\section*{Eshelby tensor of a sphere, and the elastic cost of a spherical domain in BaTiO$_3$}

\subsection*{1. Premises and conventions}

I take an infinite, homogeneous, isotropic, linearly elastic body at small strain. A sphere of radius $R$ and volume $V$, centred at the origin, undergoes a uniform eigenstrain $e^*_{ij}=e^*_{ji}$. This is the strain the sphere would take if it were cut free of its surroundings. The sphere has the same stiffness as the matrix and stays bonded to it, so displacement and traction are continuous across the interface. No load acts at infinity, and the displacement $u_i$ vanishes there.

Repeated indices are summed and $\partial_i=\partial/\partial x_i$. Shear strains are tensor components, $e_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, without the engineering factor 2. The shear modulus is $\mu>0$ and Poisson's ratio satisfies $-1<\nu<\tfrac12$. The Lam\'e constant $\lambda$ and the bulk modulus $B$ are
\begin{equation}
\lambda=\frac{2\mu\nu}{1-2\nu},\qquad
B=\lambda+\tfrac23\mu=\frac{2\mu(1+\nu)}{3(1-2\nu)} .
\end{equation}

I look for the tensor $S_{ijkl}$ that gives the total strain inside the sphere, $e_{ij}=S_{ijkl}\,e^*_{kl}$, and for the elastic energy $W$ of the whole body.

\subsection*{2. The field equation}

Let $\chi=1$ inside the sphere and $\chi=0$ outside. Only the elastic part of the strain produces stress. With the abbreviation
\begin{equation}
\tau_{ij}=\lambda e^*_{kk}\delta_{ij}+2\mu e^*_{ij}
\end{equation}
Hooke's law therefore reads
\begin{equation}
\sigma_{ij}=\lambda e_{kk}\delta_{ij}+2\mu e_{ij}-\chi\,\tau_{ij}.
\end{equation}
I insert this in the equilibrium condition $\partial_j\sigma_{ij}=0$ and express the strain through the displacement:
\begin{equation}
\mu\nabla^2u_i+(\lambda+\mu)\,\partial_i\partial_k u_k=\tau_{ij}\,\partial_j\chi .
\end{equation}
I read this equation in the sense of distributions. The derivative of $\chi$ is concentrated on the interface, and the equation then contains the continuity of traction as well as equilibrium on either side.

\subsection*{3. Solution by two potentials}

I introduce two functions through
\begin{equation}
\nabla^2\Phi=\chi,\qquad \nabla^2\Psi=\Phi ,
\end{equation}
and try, with a constant $q$ still to be found,
\begin{equation}
u_i=\frac1\mu\left[\tau_{ij}\,\partial_j\Phi-q\,\tau_{jk}\,\partial_i\partial_j\partial_k\Psi\right].
\end{equation}
The two terms on the left of the field equation become
\begin{align}
\mu\nabla^2u_i&=\tau_{ij}\,\partial_j\chi-q\,\tau_{jk}\,\partial_i\partial_j\partial_k\Phi,\\
(\lambda+\mu)\,\partial_i\partial_k u_k&=\frac{\lambda+\mu}{\mu}(1-q)\,\tau_{jk}\,\partial_i\partial_j\partial_k\Phi .
\end{align}
The first term on the right of the first line is the required source. The remaining terms cancel if $(\lambda+\mu)(1-q)/\mu=q$. Since $(\lambda+\mu)/\mu=1/(1-2\nu)$, this means $1-q=(1-2\nu)q$, hence
\begin{equation}
q=\frac{1}{2(1-\nu)} .
\end{equation}

I also need to know that no other solution exists. The difference $w_i$ of two solutions obeys the field equation without a source. Its divergence gives $(\lambda+2\mu)\nabla^2\partial_k w_k=0$, and $\lambda+2\mu>0$ in the stated range of $\nu$. So $\partial_k w_k$ is harmonic, and the Laplacian of the source-free equation leaves $\nabla^2\nabla^2 w_i=0$ in all space. By Liouville's theorem for biharmonic functions a bounded solution is constant. Because $w_i$ vanishes at infinity, that constant is zero.

\subsection*{4. The potentials of the sphere}

Both potentials depend on $r=|\mathbf x|$ alone, and for such functions $\nabla^2f=r^{-2}(r^2f')'$. One integration from the origin, where I require regularity, gives
\begin{equation}
\Phi'=\frac r3\ \ (r<R),\qquad \Phi'=\frac{R^3}{3r^2}\ \ (r>R).
\end{equation}
A second integration, with $\Phi\to0$ at infinity and $\Phi$ continuous at $R$, gives
\begin{equation}
\Phi=\frac{r^2}{6}-\frac{R^2}{2}\ \ (r<R),\qquad
\Phi=-\frac{R^3}{3r}\ \ (r>R).
\end{equation}
I now use $r^2\Psi'=\int_0^r t^2\Phi(t)\,dt$ and find
\begin{equation}
\Psi'=\frac{r^3}{30}-\frac{R^2r}{6}\ \ (r<R),\qquad
\Psi'=-\frac{R^3}{6}+\frac{R^5}{30r^2}\ \ (r>R).
\end{equation}
The additive constant in $\Psi$ drops out of $u_i$, so inside the sphere I may write
\begin{equation}
\Psi=\frac{r^4}{120}-\frac{R^2r^2}{12}+\text{const}.
\end{equation}

The conditions on the displacement have to be checked. The derivative $\Phi'$ is continuous at $R$. From $\Psi''=\Phi-2\Psi'/r$ it follows that $\Psi''$ and $\Psi'''$ are continuous too, and so $u_i$ is continuous. Far away, $\partial_j\Phi$ and the third derivatives of $\Psi$ fall off as $r^{-2}$. Thus $u_i$ vanishes at infinity as $r^{-2}$, and the stress as $r^{-3}$.

\subsection*{5. Strain inside the sphere}

Inside, $\partial_j\Phi=x_j/3$. The quadratic part of $\Psi$ has no third derivative, and the quartic part gives
\begin{equation}
\partial_i\partial_j\partial_k\Psi=\frac{1}{15}\left(\delta_{ij}x_k+\delta_{ik}x_j+\delta_{jk}x_i\right).
\end{equation}
Contraction with the symmetric tensor $\tau_{jk}$ leads to
\begin{equation}
u_i=\frac1\mu\left[\left(\frac13-\frac{2q}{15}\right)\tau_{ij}x_j-\frac{q}{15}\,\tau_{kk}x_i\right].
\end{equation}
The displacement is linear in position, so the strain is uniform:
\begin{equation}
e_{ij}=\frac1\mu\left[\left(\frac13-\frac{2q}{15}\right)\tau_{ij}-\frac{q}{15}\,\tau_{kk}\delta_{ij}\right].
\end{equation}
The radius has dropped out, and $S_{ijkl}$ depends on $\nu$ alone.

\subsection*{6. Hydrostatic and deviatoric parts}

I split every symmetric tensor with the projectors
\begin{equation}
J_{ijkl}=\tfrac13\delta_{ij}\delta_{kl},\qquad
K_{ijkl}=\tfrac12(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})-\tfrac13\delta_{ij}\delta_{kl}.
\end{equation}
$J$ extracts the hydrostatic part and $K$ the traceless part. The strain formula maps each part to a multiple of itself, so two numbers suffice.

\emph{Hydrostatic.} For $e^*_{ij}=\varepsilon\delta_{ij}$ I have $\tau_{ij}=3B\varepsilon\delta_{ij}$ and $\tau_{kk}=9B\varepsilon$. The strain is $e_{ij}=\alpha\varepsilon\delta_{ij}$ with
\begin{equation}
\alpha=\frac{3B}{\mu}\left(\frac13-\frac{2q}{15}-\frac{3q}{15}\right)=\frac B\mu(1-q)
=\frac{2(1+\nu)}{3(1-2\nu)}\cdot\frac{1-2\nu}{2(1-\nu)}=\frac{1+\nu}{3(1-\nu)} .
\end{equation}

\emph{Deviatoric.} For $e^*_{kk}=0$ I have $\tau_{ij}=2\mu e^*_{ij}$ and $\tau_{kk}=0$. The strain is $e_{ij}=\beta e^*_{ij}$ with
\begin{equation}
\beta=2\left(\frac13-\frac{2q}{15}\right)=\frac23-\frac{2}{15(1-\nu)}=\frac{2(4-5\nu)}{15(1-\nu)} .
\end{equation}

Together,
\begin{equation}
S_{ijkl}=\alpha J_{ijkl}+\beta K_{ijkl}.
\end{equation}
The components follow by setting the indices:
\begin{align}
S_{1111}&=\frac{\alpha+2\beta}{3}=\frac{7-5\nu}{15(1-\nu)},\\
S_{1122}&=\frac{\alpha-\beta}{3}=\frac{5\nu-1}{15(1-\nu)},\\
S_{1212}&=\frac\beta2=\frac{4-5\nu}{15(1-\nu)} .
\end{align}
A shear eigenstrain enters the sum twice, as $e^*_{12}$ and $e^*_{21}$. Hence $e_{12}=2S_{1212}e^*_{12}=\beta e^*_{12}$, in agreement with the deviatoric factor.

The ratio of total strain to eigenstrain inside the sphere is plotted against Poisson's ratio for the hydrostatic part ($\alpha$) and the deviatoric part ($\beta$). Across the range $-1<\nu<\tfrac12$, $\alpha$ climbs from 0 towards 1, whereas $\beta$ falls only from $3/5$ to $2/5$. The curves cross at $\nu=1/5$, where both factors equal $1/2$ and $S_{1122}$ changes sign.

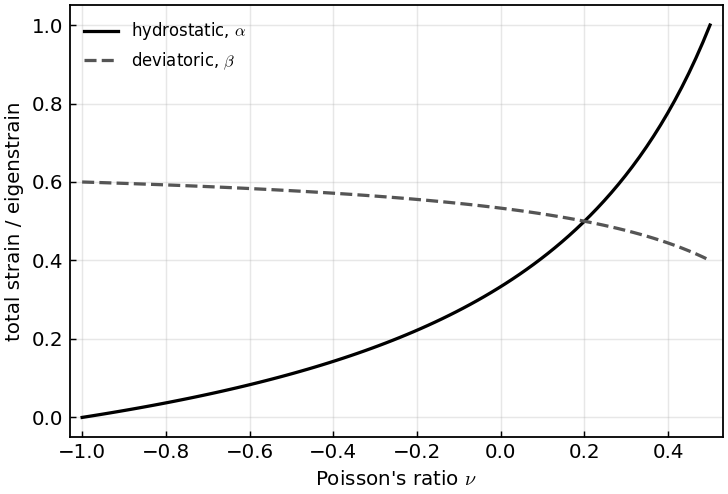

\subsection*{7. Elastic energy}

The stored energy is half the product of stress and elastic strain, integrated over the whole body:
\begin{equation}
W=\frac12\int\sigma_{ij}\left(e_{ij}-\chi e^*_{ij}\right)dV .
\end{equation}
Equilibrium and the symmetry of the stress give $\sigma_{ij}e_{ij}=\partial_j(\sigma_{ij}u_i)$. The divergence theorem turns the integral of this term into surface integrals. The contributions from the two faces of the interface cancel, because traction and displacement are continuous. On a large sphere of radius $\rho$ the integrand falls as $\rho^{-5}$ while the area grows as $\rho^2$, so that contribution vanishes as well. What remains is an integral over the inclusion, where the stress is uniform:
\begin{equation}
\frac WV=-\frac12\,\sigma_{ij}e^*_{ij}.
\end{equation}
Let $e'_{ij}=e^*_{ij}-\tfrac13e^*_{kk}\delta_{ij}$ be the deviatoric eigenstrain. The elastic strain inside is $(\alpha-1)$ times the hydrostatic part plus $(\beta-1)$ times the deviatoric part, so
\begin{equation}
\sigma_{ij}=-B(1-\alpha)\,e^*_{kk}\delta_{ij}-2\mu(1-\beta)\,e'_{ij}.
\end{equation}
The mixed products vanish because $e'_{ii}=0$, and I obtain
\begin{equation}
\frac WV=\frac B2(1-\alpha)\,(e^*_{kk})^2+\mu(1-\beta)\,e'_{ij}e'_{ij}.
\end{equation}
For a purely deviatoric eigenstrain this reduces to
\begin{equation}
\frac WV=\mu(1-\beta)\,e^*_{ij}e^*_{ij},\qquad
1-\beta=\frac{7-5\nu}{15(1-\nu)} .
\end{equation}
If the total strain of the sphere were held at zero, the energy density would be $\mu e^*_{ij}e^*_{ij}$. Elastic accommodation thus removes the fraction $\beta$ of the clamped energy.

I can also locate the deviatoric energy. The elastic strain inside is $-(1-\beta)e^*_{ij}$, which stores $\mu(1-\beta)^2e^*_{ij}e^*_{ij}$ per volume of the sphere. The sphere therefore holds the fraction $1-\beta$ of $W$, and the matrix holds the fraction $\beta$.

\subsection*{8. Illustration: a spherical ferroelastic domain in BaTiO$_3$}

The matrix is tetragonal with its $c$ axis along $x_3$, and the domain has its $c$ axis along $x_1$. The compiled lattice constants at 300 K, as listed by Wikipedia, are $a=$ 3.994 \AA\ and $c=$ 4.034 \AA. I refer the strains of both variants to a cube with the mean edge $\bar a=(2a+c)/3$. The eigenstrain is the strain of the domain variant minus that of the matrix variant:
\begin{equation}
e^*=\begin{pmatrix}s&0&0\\0&0&0\\0&0&-s\end{pmatrix},\qquad s=\frac{c-a}{\bar a}.
\end{equation}
Its trace vanishes, and $e^*_{ij}e^*_{ij}=2s^2$. The lattice constants give $s=$ 0.998\%.

For the elastic medium I use an isotropic model with an assumed shear modulus $\mu=$ 50 GPa and an assumed Poisson ratio $\nu=$ 0.3. The domain has an assumed radius $R=$ 10 nm. The spontaneous strains are held fixed, and I count elastic energy alone.

The deviatoric factor is $\beta=$ 0.476. The domain therefore reaches a total strain $e_{11}=\beta s$ of 0.475\% along its $c$ axis. The rest of the eigenstrain is suppressed by a compressive stress along $x_1$ of magnitude
\begin{equation}
|\sigma_{11}|=2\mu(1-\beta)s ,
\end{equation}
which is 523 MPa. A tensile stress of the same magnitude acts along $x_3$. The energy follows from
\begin{equation}
\frac WV=2\mu(1-\beta)s^2,\qquad W=\frac{4\pi R^3}{3}\,\frac WV .
\end{equation}
The model gives an energy density of 5.22 J/cm$^3$ and a total elastic energy of 136 eV for the domain. Of this total, 71.5 eV is stored in the domain itself and 65.0 eV in the surrounding matrix.